# Boltzmann statistics in the intrinsic MOS substrate

## The closed solution and its premises

Take a one-dimensional, semi-infinite semiconductor in thermal equilibrium, with no dopants and no trapped charge. The oxide interface is at $x=0$ and $x$ increases into the semiconductor. The potential $\psi$ is zero in the neutral bulk, $u=q\psi/kT$ is its normalized form, and $u_s$ is the surface value. Positive $u$ means bands bent downward. The charge $Q_s$ and the carrier excesses $\Delta N$, $\Delta P$ over the bulk densities are per unit area.

Boltzmann statistics give $n=n_i e^{u}$ and $p=n_i e^{-u}$. With the permittivity $\varepsilon_s$ and the intrinsic Debye length defined as

$$L_{Di}=\sqrt{\frac{\varepsilon_s kT}{2q^2 n_i}},$$

Poisson's equation becomes $L_{Di}^2u''=\sinh u$. Its solution that vanishes in the bulk satisfies $L_{Di}u'=-2\sinh(u/2)$, and this leads to

$$\tanh\frac u4=\tanh\frac{u_s}4\,e^{-x/L_{Di}},\qquad Q_s=-4qn_iL_{Di}\sinh\frac{u_s}2,$$

$$\Delta N=2n_iL_{Di}\left(e^{u_s/2}-1\right),\qquad \Delta P=2n_iL_{Di}\left(e^{-u_s/2}-1\right).$$

The assumption examined here is the Boltzmann form of $n$ and $p$. It enters at the first step, where it turns the space charge into $\sinh u$.

## Replacing the Boltzmann factor

Keep all other premises and let both bands be parabolic with the same effective density of states $N_0$. By symmetry the bulk Fermi level then lies at midgap, so the normalized distance from the Fermi level to either band edge in the bulk is $-\eta_b$, with $\eta_b=-E_g/2kT$. Fermi–Dirac statistics give

$$n=N_0F_{1/2}(\eta_b+u),\qquad p=N_0F_{1/2}(\eta_b-u),$$

$$F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt y\,dy}{1+e^{y-\eta}}.$$

For $\eta<0$ the integrand can be expanded in powers of $e^{\eta-y}$. The first two terms integrate to

$$F_{1/2}(\eta)=e^{\eta}-\frac{e^{2\eta}}{2^{3/2}}+\dots$$

Let $n_i=N_0e^{\eta_b}$ continue to denote the Boltzmann value, also in $L_{Di}$, and define

$$\gamma=\frac{n_i}{2^{3/2}N_0}=\frac{e^{-E_g/2kT}}{2^{3/2}}.$$

To first order in $\gamma$ the densities are $n=n_i(e^u-\gamma e^{2u})$ and $p=n_i(e^{-u}-\gamma e^{-2u})$. Poisson's equation acquires one extra term:

$$L_{Di}^2u''=\sinh u-\gamma\sinh 2u.$$

## First correction to the charge

Multiply by $u'$ and integrate from the bulk, where $u=u'=0$:

$$\tfrac12(L_{Di}u')^2=2\sinh^2\frac u2\left(1-2\gamma\cosh^2\frac u2\right).$$

The square root, taken to first order, is

$$L_{Di}u'=-2\sinh\frac u2\left(1-\gamma\cosh^2\frac u2\right).$$

Gauss's law gives $Q_s=(\varepsilon_s kT/q)\,u'(0)=2qn_iL_{Di}^2u'(0)$. Hence

$$\boxed{Q_s=-4qn_iL_{Di}\sinh\frac{u_s}2\left(1-\gamma\cosh^2\frac{u_s}2\right)}$$

At a fixed surface potential, the magnitude of the charge falls by the fraction $\gamma\cosh^2(u_s/2)$. The first-order treatment requires this fraction to be small compared with 1. For $e^{u_s}\gg1$ it becomes

$$\gamma\cosh^2\frac{u_s}2\simeq\frac{1}{8\sqrt2}\exp\left(\frac{q\psi_s-E_g/2}{kT}\right).$$

The exponent is the normalized position of the Fermi level relative to the conduction band edge at the surface. The density of states $N_0$ cancels from the fraction.

If the charge is held fixed instead, the magnitude of the surface potential must rise. Setting the first-order change of $\sinh(u_s/2)$ equal to $\gamma\sinh(u_s/2)\cosh^2(u_s/2)$ gives

$$\delta u_s=\gamma\sinh u_s.$$

## Where the carriers change

For the electron excess, use $dx=du/u'$ and subtract the corrected bulk density $n_i(1-\gamma)$:

$$\Delta N=n_iL_{Di}\int_0^{u_s}\frac{(e^u-1)\left(1+\gamma\cosh^2\frac u2\right)-\gamma(e^{2u}-1)}{2\sinh(u/2)}\,du.$$

Integration, followed by the exchange $u_s\to-u_s$ for holes, yields

$$\Delta N=2n_iL_{Di}\left[e^{u_s/2}-1-\gamma\left(e^{u_s/2}\cosh^2\frac{u_s}2-1\right)\right],$$

$$\Delta P=2n_iL_{Di}\left[e^{-u_s/2}-1-\gamma\left(e^{-u_s/2}\cosh^2\frac{u_s}2-1\right)\right].$$

The difference $q(\Delta P-\Delta N)$ reproduces the boxed charge.

The profile follows from integrating $dx=du/u'$ to first order:

$$\frac{x}{L_{Di}}=(1+\gamma)\ln\frac{\tanh(u_s/4)}{\tanh(u/4)}+\gamma\left(\cosh\frac{u_s}2-\cosh\frac u2\right).$$

For $0<u<u_s$ both terms in $\gamma$ are positive, so a given potential lies deeper than in the Boltzmann solution.

## Size in intrinsic silicon at 300 K

The inputs for silicon are a band gap of 1.12 eV (compiled value, Wing 2021) and a static dielectric constant of 11.7 (compiled value, Ioffe Institute). The model further assumes $N_0=$ 2 × 10¹⁹ cm⁻³ for both bands and a surface potential of 0.5 V.

These give:

- $n_i=$ 7.82 × 10⁹ cm⁻³ and $L_{Di}=$ 32.7 µm
- $u_s=$ 19.3 and $\gamma=$ 1.38 × 10⁻¹⁰
- a Boltzmann charge $Q_s=$ −1.30 × 10⁻⁷ C/cm²
- a fractional reduction of $|Q_s|$ by 0.868 %

The electron excess drops from 8.102 × 10¹¹ to 8.032 × 10¹¹ cm⁻². The hole deficit $-\Delta P$ grows by a fraction of 5.48 × 10⁻⁷. The correction therefore falls mainly on the electrons. At fixed charge, the surface potential rises by 0.449 mV.

The depth at which $u=1$ is 46.0 µm in the Boltzmann solution, and the correction moves it inward by 0.0358 nm.

## Comparison with the full integral

The first-order result can be compared with the same model without the expansion. Since $dF_{3/2}/d\eta=F_{1/2}$, with $F_{3/2}$ normalized so that it tends to $e^\eta$ for $\eta\to-\infty$, the first integral for $u_s>0$ gives

$$Q_s=-2qn_iL_{Di}\sqrt{e^{-\eta_b}\left[F_{3/2}(\eta_b+u_s)+F_{3/2}(\eta_b-u_s)-2F_{3/2}(\eta_b)\right]}.$$

The table lists the reduction of $|Q_s|$ relative to the Boltzmann value. The other two surface potentials are also assumed.

| $\psi_s$ (V) | First correction (%) | Full Fermi–Dirac integral (%) |
|---|---|---|
| 0.4 | 0.0181 | 0.0181 |
| 0.5 | 0.868 | 0.842 |
| 0.55 | 6.00 | 5.00 |

In the regime $e^{u_s}\gg1$, the first correction grows tenfold for each 59.5 mV of surface potential. At 0.55 V it overestimates the reduction, and its relative error there is larger than at 0.5 V. For this model the closed solution thus overstates the charge by about one percent at 0.5 V, and the boxed factor slightly overcorrects this error.

The full Fermi–Dirac curve bends away below the nearly straight line of the first correction as the surface potential rises. Both curves give the reduction of $|Q_s|$ relative to the Boltzmann value, on a logarithmic scale, for $T=$ 300 K and $E_g=$ 1.12 eV. The vertical line marks $\psi_s=E_g/2q$, where the Fermi level meets the conduction band edge at the surface.

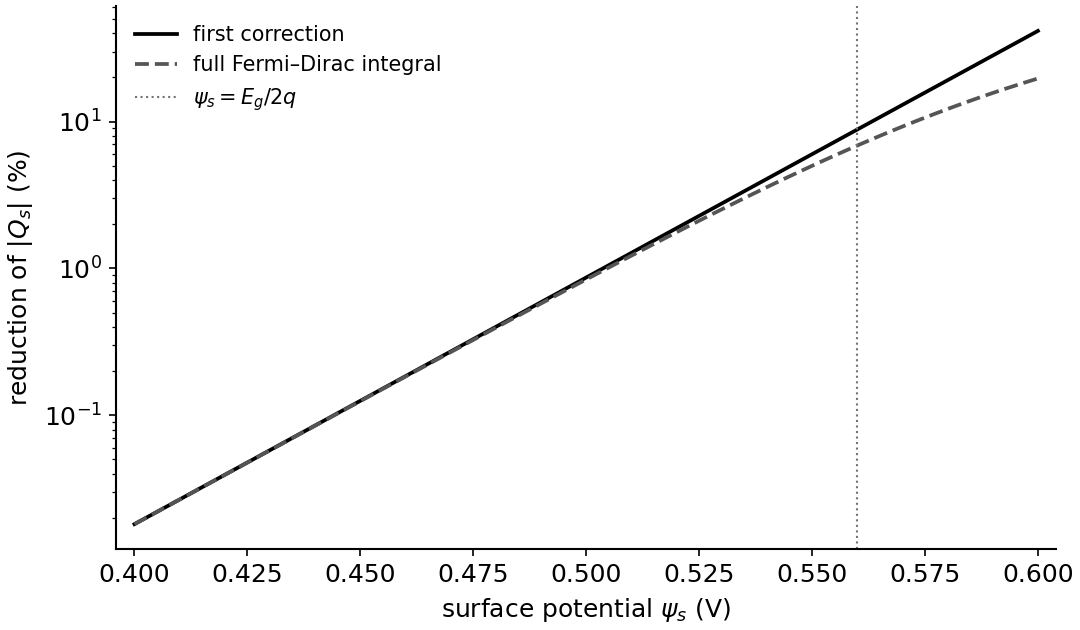

